\section*{Thermorefractive limit to the resonance stability of a silicon ring}

\subsection*{Statement}

A ring resonator in thermal equilibrium at temperature $T$ has a resonance frequency $\nu$ that fluctuates because the temperature of its core fluctuates. If the core supplies the whole thermo-optic response, the rms frequency jitter is
\begin{equation}
\sigma_\nu=\frac{\nu}{n_g}\left|\frac{dn_{\rm eff}}{dT}\right|\sigma_T,\qquad
\sigma_T=\sqrt{\frac{k_BT^2}{\rho cV}},\qquad
\frac1V=\int q^2\,dV' .
\label{eq:main}
\end{equation}
Here $n_g$ is the group index, $dn_{\rm eff}/dT$ is the change of effective index per kelvin of uniform heating at fixed frequency, $\rho$ is the core density and $c$ its specific heat per mass at fixed strain. The optical weight $q$ is proportional to $|\mathbf E|^2$ in the core, vanishes outside it and obeys $\int q\,dV'=1$. The jitter is the standard deviation of the instantaneous resonance frequency, with all fluctuation frequencies included.

The premises are:
\begin{itemize}
\item The core is homogeneous and its dimensions are fixed.
\item Small cells of the core exchange energy with their surroundings and have statistically independent energies.
\item The frequency shift is of first order in the temperature fluctuation.
\item The mode circulates in one direction, and thermal coupling to the opposite direction is left out.
\end{itemize}

For the specific heat the Debye model is used. With $\theta$ the Debye temperature, $M$ the atomic mass and $y=\theta/T$,
\begin{equation}
c=\frac{9k_B}{M}\,\frac{F(y)}{y^3},\qquad
F(y)=\int_0^y g(x)\,dx,\qquad
g(x)=\frac{x^4}{4\sinh^2(x/2)} .
\label{eq:debye}
\end{equation}
Inserting this in \eqref{eq:main} gives
\begin{equation}
\sigma_T=\frac{\theta}{3}\sqrt{\frac{y}{N\,F(y)}},\qquad N=\frac{\rho V}{M},
\label{eq:compact}
\end{equation}
where $N$ is the number of atoms in the volume $V$.

\subsection*{Reference ring}

The ring has a centre-line diameter $D=$ 10 $\mu$m, a core width $w=$ 500 nm and a core height $h=$ 220 nm. It is held at 300 K and operated at a vacuum wavelength of 1550 nm. The Debye temperature of silicon is 645 K (compiled value, M. R\aa sander 2015), and the atomic mass is 28.09 amu. The model assumes a density of 2300 kg/m$^3$, a group index of 4 and $dn_{\rm eff}/dT=$ 200 ppm/K.

The ring is treated as a straight guide of length $\pi D$ closed on itself. With $x$ and $z$ measured from the centre of the core, the assumed weight is
\begin{equation}
q=\frac{1}{\pi D}\,\frac{2}{w}\cos^2\!\frac{\pi x}{w}\;\frac{2}{h}\cos^2\!\frac{\pi z}{h},
\qquad V=\frac{4}{9}\,\pi Dwh .
\label{eq:mode}
\end{equation}

These data give $V=$ 1.54 $\mu$m$^3$ and $c=$ 712 J/(kg K). The rms fluctuation of the weighted temperature is 0.703 mK. Uniform heating moves the resonance by 9.67 GHz/K towards lower frequency, so the jitter is $\sigma_\nu=$ 6.80 MHz.

\subsection*{Question of response}

One condition of the reference ring is changed at a time. All other parameters in \eqref{eq:main} and \eqref{eq:debye} keep their reference values. How does $\sigma_\nu$ respond to each of these changes?
\begin{enumerate}
\item[(a)] The ring is warmed to 330 K.
\item[(b)] The ring is cooled to 50 K.
\item[(c)] The diameter is doubled.
\item[(d)] The circulating mode is replaced by a standing wave.
\item[(e)] All thermal conductivities and interface conductances are halved.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{(a) Warming: a rise, less than proportional.} The numerator of $\sigma_T$ contains $T$, which grows by 10 percent. The specific heat also grows with $T$, and a larger heat capacity reduces the temperature fluctuation. The jitter therefore rises by less than 10 percent.

\textbf{(b) Deep cooling: a modest fall.} Proportionality to $T$ alone would leave a fraction 0.167 of the jitter. The loss of heat capacity acts against this. An estimate follows from the two limiting laws of the Debye integral, $F\to y^3/3$ for small $y$ and $F\to4\pi^4/15$ for large $y$. Applying the first at 300 K and the second at 50 K gives
\begin{equation}
\frac{\sigma_\nu(T_c)}{\sigma_\nu(T)}\approx
\sqrt{\frac{5\,y_c\,y^2}{4\pi^4}},\qquad y_c=\frac{\theta}{T_c},
\label{eq:estimate}
\end{equation}
where $T_c$ is the lower temperature. The estimate is 0.875, which is below one.

\textbf{(c) Doubled diameter: a fall by $1/\sqrt2$.} Doubling the azimuthal mode number together with $D$ keeps $\nu$ the same at unchanged $n_{\rm eff}$. The light then averages over twice as many independent cells. The shift per kelvin of uniform heating does not change, but the fluctuation of the average does.

\textbf{(d) Standing wave: a rise.} The light is concentrated at the antinodes and samples the core less evenly. The volume $V$ shrinks, although the amount of silicon is the same.

\textbf{(e) Halved conductances: no change.} Equation \eqref{eq:main} contains the stored heat and no transport coefficient. Slower conduction makes each fluctuation last longer and leaves its rms size the same.

\subsection*{Prediction by calculation}

For (a) and (b), equation \eqref{eq:compact} gives $\sigma_\nu\propto\sqrt{y/F(y)}$. For (c), $V$ doubles. For (d), the weight acquires the factor $2\cos^2(m\varphi)$, with $\varphi$ the azimuth and $m$ the mode number, and $V$ falls to two thirds of its reference value. The results are as follows.

\begin{center}
\begin{tabular}{llcc}
\hline
Change & Reasoned sign & Ratio to reference & $\sigma_\nu$ (MHz)\\
\hline
(a) 330 K & rise & 1.08 & 7.34\\
(b) 50 K & fall & 0.785 & 5.33\\
(c) diameter doubled & fall & 0.707 & 4.81\\
(d) standing wave & rise & 1.22 & 8.32\\
(e) conductances halved & none & 1 & 6.80\\
\hline
\end{tabular}
\end{center}

For a small change of temperature the response is governed by the exponent
\begin{equation}
\frac{d\ln\sigma_\nu}{d\ln T}=\frac12\left[\frac{y\,g(y)}{F(y)}-1\right].
\label{eq:exponent}
\end{equation}
At 300 K it equals 0.790, which agrees with the less than proportional rise in (a).

The exponent changes sign where $F(y)=y\,g(y)$. In this model that happens at $T=$ 107 K, where the jitter has its minimum, 0.623 times the reference value. Change (b) passes this minimum. Its last part, from 107 K down to 50 K, raises the jitter again, so the final value lies between the minimum and the reference value.

How does the jitter vary between the temperatures compared in (a) and (b)? The plot shows $\sigma_\nu$ against $T$ for the circulating mode, with the ring dimensions, $\nu$, $n_g$, $dn_{\rm eff}/dT$ and $\rho$ held at their reference values. From the reference point at 300 K the curve rises towards (a), while on cooling it falls to the minimum at 107 K and climbs again to (b).

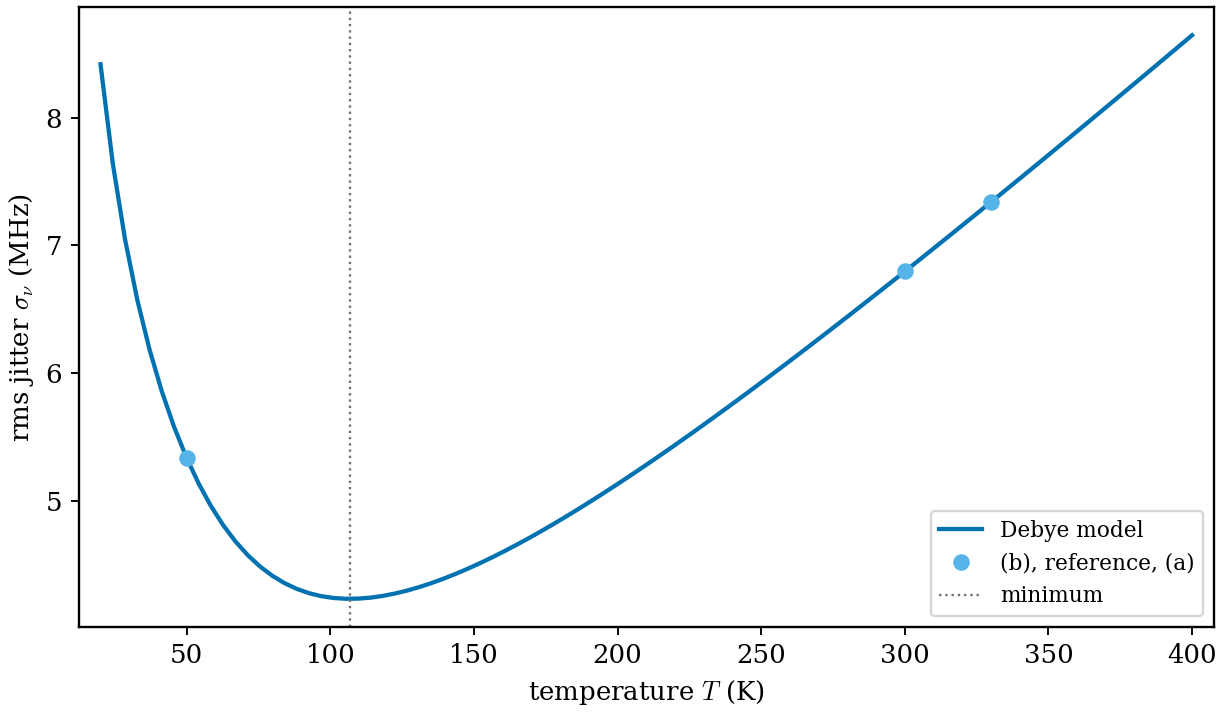

\subsection*{Proofs}

\textbf{Frequency shift.} A ring of length $L$ resonates when $n_{\rm eff}(\nu,T)\,\nu L=m c_0$, with $c_0$ the speed of light in vacuum. Differentiating at fixed $L$ and $m$ gives
\begin{equation}
\left(n_{\rm eff}+\nu\frac{\partial n_{\rm eff}}{\partial\nu}\right)d\nu
+\nu\frac{\partial n_{\rm eff}}{\partial T}\,dT=0 .
\label{eq:resonance}
\end{equation}
The bracket is $n_g$, so uniform heating yields $d\nu=-(\nu/n_g)(dn_{\rm eff}/dT)\,dT$.

For a non-uniform fluctuation $\delta T(\mathbf r)$, first-order perturbation theory of Maxwell's equations makes the shift proportional to $\int\delta\varepsilon\,|\mathbf E|^2dV'$. In the homogeneous core $\delta\varepsilon$ is a fixed multiple of $\delta T$. The uniform case sets the constant of proportionality, and hence
\begin{equation}
\delta\nu=-\frac{\nu}{n_g}\frac{dn_{\rm eff}}{dT}\int q\,\delta T\,dV' .
\label{eq:weighted}
\end{equation}

\textbf{Temperature fluctuation.} A cell of volume $\Delta V$ has the heat capacity $C=\rho c\,\Delta V$. In the canonical ensemble, with $\beta=1/k_BT$ and mean energy $U$, its energy variance is
\begin{equation}
\langle\delta E^2\rangle=-\frac{\partial U}{\partial\beta}=k_BT^2C .
\label{eq:canonical}
\end{equation}
The local temperature fluctuation is defined by $\delta E=C\,\delta T$, so $\langle\delta T^2\rangle=k_BT^2/(\rho c\,\Delta V)$. Since the cells are independent, the variances of the terms $q_i\,\Delta V\,\delta T_i$ add:
\begin{equation}
\sigma_T^2=\sum_i q_i^2\,\Delta V^2\,\frac{k_BT^2}{\rho c\,\Delta V}
\;\longrightarrow\;\frac{k_BT^2}{\rho c}\int q^2\,dV' .
\label{eq:sum}
\end{equation}
Together with \eqref{eq:weighted} this proves \eqref{eq:main}.

\textbf{Mode volume.} For the profile in \eqref{eq:mode},
\begin{equation}
\int_{-w/2}^{w/2}\left(\frac2w\cos^2\frac{\pi x}{w}\right)^2dx=\frac{3}{2w},
\label{eq:profile}
\end{equation}
and the height contributes the same expression with $h$ in place of $w$. Multiplying both by $1/(\pi D)$ gives $1/V=9/(4\pi Dwh)$.

\textbf{Standing wave.} A static coupling is taken to split the two circulating modes into standing waves. The splitting is assumed large compared with the fluctuating coupling and small compared with $\nu$, and the field is assumed transverse. The weight is then $2q\cos^2(m\varphi)$, which is still normalised. Its square brings the azimuthal average
\begin{equation}
\frac1{2\pi}\int_0^{2\pi}4\cos^4(m\varphi)\,d\varphi=\frac32 ,
\label{eq:standing}
\end{equation}
so $V$ falls to two thirds of its value for the circulating mode and the jitter rises by $\sqrt{3/2}$.

\textbf{Temperature dependence.} Substituting $x=yu$ in \eqref{eq:debye} gives
\begin{equation}
\frac{F(y)}{y^3}=\int_0^1u^2\left[\frac{yu/2}{\sinh(yu/2)}\right]^2du .
\label{eq:monotone}
\end{equation}
The bracket decreases as $y$ grows, so $c$ increases with $T$. For $y\to0$ the bracket tends to one and $F\to y^3/3$.

Since $\sigma_\nu^2\propto y/F(y)$ and $d\ln T=-d\ln y$, differentiation yields \eqref{eq:exponent}. To locate its zeros, set $H(y)=F(y)-y\,g(y)$. Then $H(0)=0$ and
\begin{equation}
H'(y)=-y\,g'(y)=-y\,g(y)\left[\frac4y-\coth\frac y2\right].
\label{eq:zero}
\end{equation}
Multiplied by $y$, the bracket becomes $4-y\coth(y/2)$. This tends to a positive value for $y\to0$, falls steadily without bound and changes sign once. Thus $H$ first decreases from zero and then increases towards $4\pi^4/15$. It has one positive zero, and $\sigma_\nu$ has one minimum. Far below that temperature $F$ is constant and $\sigma_\nu\propto T^{-1/2}$.

\textbf{Conductances.} Under linear heat conduction the fluctuation $\int q\,\delta T\,dV'$ is a sum of uncorrelated components with variances $\sigma_j^2$ and decay rates $\gamma_j$. Component $j$ has the autocorrelation $\sigma_j^2e^{-\gamma_j|\tau|}$ at delay $\tau$. By the Wiener--Khinchin theorem its two-sided spectral density at fluctuation frequency $f$ is
\begin{equation}
S_j(f)=\sigma_j^2\,\frac{2\gamma_j}{\gamma_j^2+(2\pi f)^2},\qquad
\int_{-\infty}^{\infty}S_j\,df=\sigma_j^2 .
\label{eq:spectrum}
\end{equation}
Halving all conductances halves every $\gamma_j$. The density at $f=0$, which is $2\sigma_j^2/\gamma_j$, doubles, while the area and therefore the rms jitter stay the same.